# Anomalous Floquet phase in a coupler lattice: limits and scaling

## 1. Model and conventions

- Waveguides run along $z$. Sites A, B form a square lattice with neighbour spacing $D$. Cells $\mathbf R=n_1\mathbf a_1+n_2\mathbf a_2$ have $|\mathbf a_1|=|\mathbf a_2|=\sqrt2\,D$.
- Premises: one mode per guide, no loss, stepwise constant couplings, one active neighbour per guide and step.
- Coupled-mode equation, common phase removed: $i\,d\psi/dz=H(z)\psi$. Here $z$ plays the part of time.
- Period $L=5\ell$, five steps of length $\ell$. With Bloch phases $\theta_j=\mathbf k\cdot\mathbf a_j$ and $\sigma^+=|A\rangle\langle B|$,

$$H_n=\kappa h_n,\quad h_n=e^{i\varphi_n}\sigma^++e^{-i\varphi_n}\sigma^-,\quad \varphi_{1\ldots4}=0,\ \theta_1,\ \theta_1+\theta_2,\ \theta_2 .$$

- Step 5: couplings off, $H_5=\Delta\sigma_z$. If the effective index of B exceeds that of A by $\delta n$, then $\Delta=\pi\,\delta n/\lambda$ at vacuum wavelength $\lambda$.
- Quasienergy $\varepsilon$ (an inverse length): $U(L)\psi=e^{-i\varepsilon L}\psi$, defined modulo $2\pi/L$. Write $E=\varepsilon L$.
- The sign of $\kappa$ drops out: flipping the sign of all B amplitudes reverses it.

## 2. Dimensional analysis

The inputs $\kappa,\Delta,\ell$ form two dimensionless groups,

$$g=\kappa\ell,\qquad \delta=\Delta\ell .$$

Hence $E=E(\theta_1,\theta_2;g,\delta)$, and any integer invariant depends on $g$ and $\delta$ alone. $D$ is absent from the coupled-mode equation. It enters when cells per period are turned into a slope.

Consequence: $\ell\to s\ell$, $\kappa\to\kappa/s$, $\Delta\to\Delta/s$ leaves the phase unchanged and divides every gap in $\varepsilon$ by $s$.

## 3. Winding number

For $\varepsilon$ in a gap, choose $H_\varepsilon=(i/L)\ln U(L)$ with eigenvalues in $(\varepsilon-2\pi/L,\varepsilon)$. Follow $U(z)$ from $0$ to $L$, then $U(L)e^{iH_\varepsilon Ls}$ for $0\le s\le1$. The closed path $U_\varepsilon$ has

$$W_\varepsilon=\frac1{8\pi^2}\int dt\,d^2\theta\;\mathrm{Tr}\Big(U_\varepsilon^{-1}\partial_tU_\varepsilon\,[U_\varepsilon^{-1}\partial_1U_\varepsilon,\,U_\varepsilon^{-1}\partial_2U_\varepsilon]\Big),$$

where $t$ parametrises the whole path. $W_\varepsilon$ is an integer, so it is constant while the gap at $\varepsilon$ stays open.

**Rudner's bulk-edge theorem** (short-range drive, straight clean edge): $W_\varepsilon$ is the net number of chiral edge modes in the gap. Sign here: motion along $+\mathbf a_1$ counts as positive when the lattice fills $n_2\ge0$.

**Difference of two gaps.** Let $\varepsilon'>\varepsilon$ lie in one zone, with $P$ projecting on the bands between them. Then $H_{\varepsilon'}=H_\varepsilon+(2\pi/L)P$. The return path gains the loop $\Lambda=e^{i\lambda P}$, $0\le\lambda\le2\pi$. Using $P(\partial_jP)P=0$,

$$\mathrm{Tr}\big(\Lambda^{-1}\partial_\lambda\Lambda[\Lambda^{-1}\partial_1\Lambda,\Lambda^{-1}\partial_2\Lambda]\big)=-2i(1-\cos\lambda)\,\mathrm{Tr}\,P[\partial_1P,\partial_2P].$$

Integrate over $\lambda$. Windings of multiplied loops add, so

$$W_{\varepsilon'}-W_\varepsilon=C,\qquad C=\frac1{2\pi i}\int d^2\theta\,\mathrm{Tr}\,P[\partial_1P,\partial_2P].$$

This fixes the sign convention of the Chern number $C$.

## 4. Full transfer, $g=\pi/2$

Each coupling step gives $-ih_n$. Since $h_mh_n=e^{i(\varphi_m-\varphi_n)\sigma_z}$, the four steps give $h_4h_3h_2h_1=1$. At $\delta=0$, therefore, $U(L)=1$.

Inside step $n$ put $U=(\cos\alpha-i\sin\alpha\,h_n)P_{n-1}$, $0\le\alpha\le\pi/2$. The earlier steps give $P_{n-1}=e^{i\chi_{n-1}\sigma_z}$ times a constant matrix, with

$$\chi_0=0,\quad\chi_n=\varphi_n-\chi_{n-1}\ \Rightarrow\ \chi_{1,2,3}=0,\ \theta_1,\ \theta_2 .$$

The trace in $W$, with $\alpha$ as path parameter, becomes

$$2\sin2\alpha\,\big(\partial_1\chi_{n-1}\partial_2\varphi_n-\partial_2\chi_{n-1}\partial_1\varphi_n\big).$$

The bracket is $0,0,1,0$ for $n=1,\dots,4$. With $\int_0^{\pi/2}\sin2\alpha\,d\alpha=1$ and $\int d^2\theta=4\pi^2$,

$$W=\frac{4\pi^2\cdot2}{8\pi^2}=1 .$$

Step 5 and the return path do not depend on $\theta$ here and add nothing. For $\delta$ not a multiple of $\pi$ there are two gaps, both with $W=1$. Each band then has $C=0$.

**Edge check.** Lattice at $n_2\ge0$. A B site with $n_2=0$ has no partner in steps 3 and 4. Steps 1 and 2 carry it as

$$B(n_1,0)\to A(n_1,0)\to B(n_1+1,0),\qquad\text{factor }(-i)^2=-1 .$$

Hence $E=\theta_1+\pi-\delta$ modulo $2\pi$: one mode, one cell per period, crossing every quasienergy once.

## 5. Bands for any coupling

Multiply the five steps and take half the trace:

$$\boxed{\cos E=\cos\delta-\tfrac12\sin^2(2g)\,(1+\cos\theta_1)\,[\cos\delta+\cos(\theta_2-\delta)]}$$

The first bracket spans $[0,2]$, the second $[\cos\delta-1,\cos\delta+1]$. Let $E_0$ and $E_\pi$ be the half-widths of the gaps centred at $E=0$ and $E=\pi$. Then

$$\sin\frac{E_0}2=\Big|\sin\frac\delta2\cos2g\Big|,\qquad \sin\frac{E_\pi}2=\Big|\cos\frac\delta2\cos2g\Big| .$$

Three consequences:

1. For $\delta$ not a multiple of $\pi$, both gaps close together, at $g=(2m+1)\pi/4$, $m=0,1,2,\dots$
2. At $g=m\pi$ each coupling step ends at $\pm1$, so all $\chi_n=0$ and $W=0$. At $g=(m+\frac12)\pi$ the sum of section 4 repeats and $W=1$. Between closings $W$ is constant:
$$W=1\ \text{if}\ \cos2g<0,\qquad W=0\ \text{if}\ \cos2g>0,$$
in both gaps. So $C=0$ on both sides of each transition.
3. $g$ and $\pi/2-g$ give the same bulk bands but different $W$. The bulk spectrum does not determine the edge-mode count.

At $\delta=0$ the gap at $E=0$ is closed. The gap at $E=\pi$ keeps the same rule for $W$.

## 6. Regimes in $g$

**Weak coupling, $g\ll1$, $\delta=0$.** Put $c=|\cos\frac{\theta_1}2\cos\frac{\theta_2}2|$. The band formula becomes $\sin(E/2)=|\sin2g|\,c$, so

$$E=4gc\Big[1-\tfrac23g^2(1-c^2)+\dots\Big].$$

The leading term is the spectrum of the period-averaged $H$. Here $W=0$.

**Near full transfer, $g=\pi/2-\eta$, $|\eta|\ll1$.** For fixed $0<\delta<\pi$ the width of the band in $0<E<\pi$ is

$$B=\pi-E_\pi-E_0=\frac{8\eta^2}{\sin\delta}+\dots$$

For $\delta=0$ it is $B=4|\eta|$. When both are small, the upper band edge obeys $E^2=\delta^2+16\eta^2$ and the lower edge tends to $\delta$:

$$B\simeq\sqrt{\delta^2+16\eta^2}-\delta .$$

The asymptotes $8\eta^2/\delta$ and $4|\eta|$ meet at $|\eta|=\delta/2$. That is the crossover from quadratic to linear broadening.

**Near the transition, $g=\pi/4+\eta$.** Expand about $\theta_1=0$, with $q$ the offset of $\theta_2$ from the closing point:

$$(\pi-E)^2\simeq q^2+\cos^2\tfrac\delta2\,(\theta_1^2+16\eta^2)\quad\text{at }\theta_2=\delta+q,$$
$$E^2\simeq q^2+\sin^2\tfrac\delta2\,(\theta_1^2+16\eta^2)\quad\text{at }\theta_2=\delta+\pi+q .$$

Along $\theta_1$ the crossover from massive to linear dispersion lies at $|\theta_1|=4|\eta|$ in both cones.

**Large $g$.** The phase repeats with period $\pi$ in $g$. Stronger coupling never raises $W$ above 1.

## 7. Regimes in $\delta$

**Small $\delta$.** With $b=|\cos2g|$,

$$E_0=b\,\delta\Big[1-\frac{(1-b^2)\delta^2}{24}+\dots\Big],\qquad E_\pi=2\arcsin b-\frac{b\,\delta^2}{4\sqrt{1-b^2}}+\dots$$

The second expansion needs $b<1$. At $b=1$ the shift is linear, $E_\pi=\pi-\delta$ for $0\le\delta\le\pi$.

**$\delta$ near $\pi$.** The exchange $\delta\to\pi-\delta$ swaps $E_0$ and $E_\pi$. The gap at $\pi$ now closes linearly. The two gaps are equal at $\delta=\pi/2$.

## 8. Finite size

**Depth.** At $E=\pi$ and $\theta_1=0$ the band equation has solutions $\theta_2=\delta\pm i\mu$ with

$$\sinh\frac\mu2=\Big|\cos\frac\delta2\cot2g\Big| .$$

$\mu$ is the decay rate per cell along $\mathbf a_2$. Near the transition $\mu\simeq4|\eta\cos(\delta/2)|$. For $M$ cells, $M\mu=1$ defines the crossover

$$|\eta|_M=\frac1{4M|\cos(\delta/2)|}.$$

**Length.** Over $N$ periods the two edges of the $\pi$ gap acquire the relative phase $2NE_\pi$. Setting it to $2\pi$ defines

$$|\eta|_N\simeq\frac{\pi}{4N|\cos(\delta/2)|},\qquad \frac{|\eta|_N}{|\eta|_M}=\frac{\pi M}N .$$

Length sets the wider crossover region when $N<\pi M$.

**Transfer per period.** The amplitude for a bulk site to return to itself is the Brillouin-zone mean of a diagonal element of $U(L)$. An edge B site advances by steps 1 and 2. The probabilities are

$$p_{\rm bulk}=\Big(1-\tfrac12\sin^22g\Big)^2\simeq1-4\eta^2,\qquad p_{\rm edge}=\sin^4g\simeq1-2\eta^2,$$

with $\eta=\pi/2-g$ in the expansions.

## 9. Numbers for a silica coupler lattice

Model of a laser-written lattice: $\lambda=$ 800 nm, $\ell=$ 10 mm, $D=$ 40 µm, $N=$ 3 periods, $M=$ 10 cells. Assumed coupling law at guide separation $d$ inside a coupler:

$$\kappa(d)=\kappa_r\,e^{-(d-d_r)/\xi},$$

with assumed $\kappa_r=$ 2 cm$^{-1}$, $d_r=$ 10 µm, $\xi=$ 3 µm. The index offset $\delta n=$ 10⁻⁵ is also assumed. All results below belong to this model.

**Scaling in $d$.** A target $g$ needs $d=d_r+\xi\ln(\kappa_r\ell/g)$. Doubling $\ell$ widens the required separation by $\xi\ln2=$ 2.08 µm.

| Point | $g$ | $d$ (µm) |
|---|---|---|
| lower transition | $\pi/4$ | 12.8 |
| full transfer | $\pi/2$ | 10.7 |
| upper transition | $3\pi/4$ | 9.51 |

The first anomalous window has width $\xi\ln3=$ 3.30 µm, whatever $\kappa_r$ and $\ell$ are. The interval between closings $m$ and $m+1$ has width

$$\xi\ln\frac{2m+3}{2m+1}=\xi\Big[\frac1{m+1}+\frac1{12(m+1)^3}+\dots\Big].$$

Windows at stronger coupling are narrower.

**Working point.** Let every coupler be 0.3 µm wider than full transfer requires. Then $g=$ 1.42, $\eta=$ 0.149 and $\delta=$ 0.393. This lies inside the anomalous window, so $W=1$ in both gaps.

| Quantity | Value |
|---|---|
| full gap at $E=0$, $2E_0/L$ | 0.150 cm$^{-1}$ |
| full gap at $E=\pi$, $2E_\pi/L$ | 0.972 cm$^{-1}$ |
| bandwidth $B$, full formula | 0.337 |
| bandwidth $B$, small-$\eta,\delta$ formula | 0.323 |
| broadening crossover $\delta/2$ | 0.196 |
| decay rate $\mu$ per cell | 3.75 |
| $p_{\rm bulk}$ | 0.915 |
| $p_{\rm edge}$ | 0.956 |

Since $\eta<\delta/2$, the broadening is on the quadratic side of the crossover.

Against the asymptotes $8\eta^2/\delta$ and $4|\eta|$, the full bandwidth $B$ is plotted as a function of $|\eta|$, with $\delta=$ 0.393 held fixed. It follows the quadratic law at small $|\eta|$ and bends towards the linear one beyond the crossover. At the working point, $\eta=$ 0.149, it already lies visibly below both asymptotes.

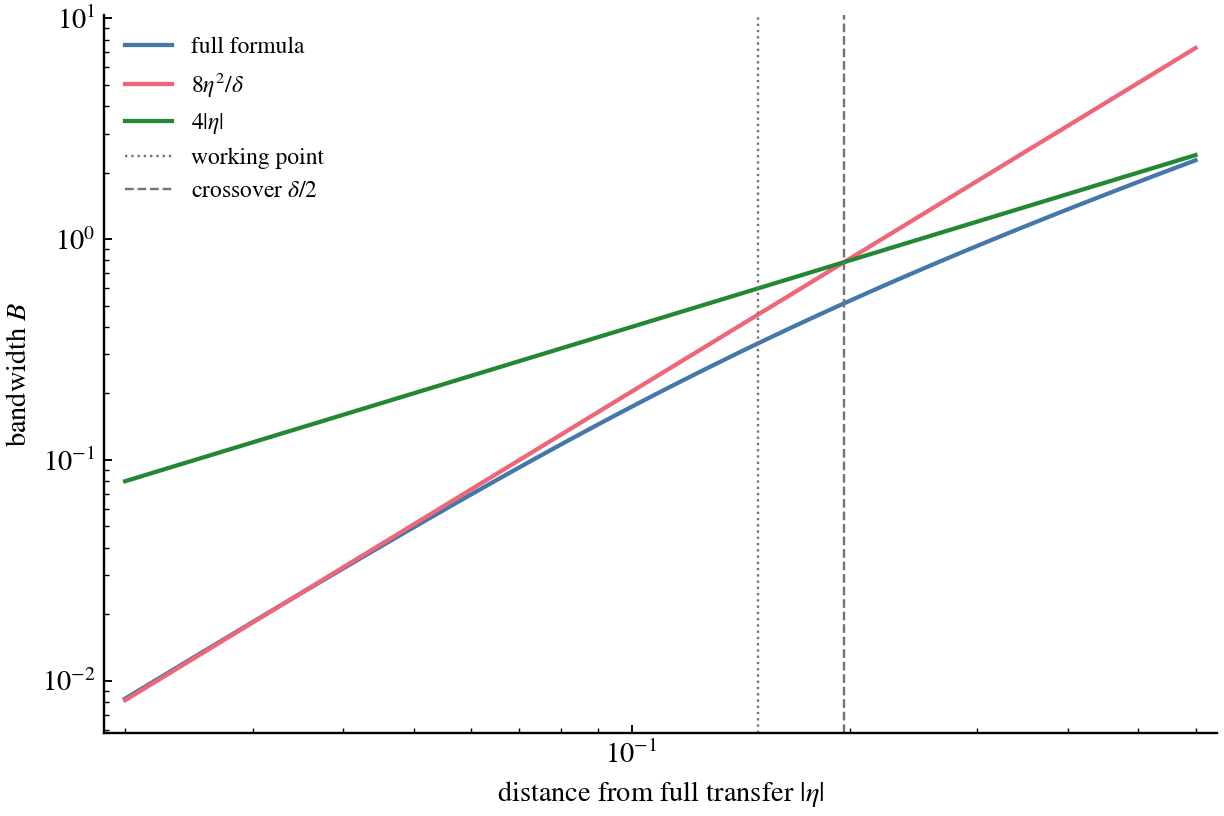

**Spectral twin.** The coupling $\pi/2-g$ gives the same bulk bands with $W=0$. It needs $d=$ 17.8 µm.

**Finite-size crossovers** about $g=\pi/4$: $|\eta|_N=$ 0.267 from length and $|\eta|_M=$ 0.0255 from depth. Length sets the wider region here.

**Edge slope.** At full transfer the edge mode moves $\sqrt2D$ per period, a mean slope $\sqrt2D/L=$ 0.00113. It scales as $D/\ell$.

## 10. Summary of scalings

| Regime | Leading result | $W$ |
|---|---|---|
| $g\ll1$, $\delta=0$ | $E=4gc$ | 0 |
| $g=\pi/4+\eta$ | $E_\pi\simeq4\lvert\eta\cos(\delta/2)\rvert$, $E_0\simeq4\lvert\eta\sin(\delta/2)\rvert$ | 0 for $\eta<0$, 1 for $\eta>0$ |
| $g=\pi/2-\eta$, $\lvert\eta\rvert\ll\delta\ll1$ | $B\simeq8\eta^2/\delta$ | 1 |
| $g=\pi/2-\eta$, $\delta\ll\lvert\eta\rvert\ll1$ | $B\simeq4\lvert\eta\rvert$ | 1 |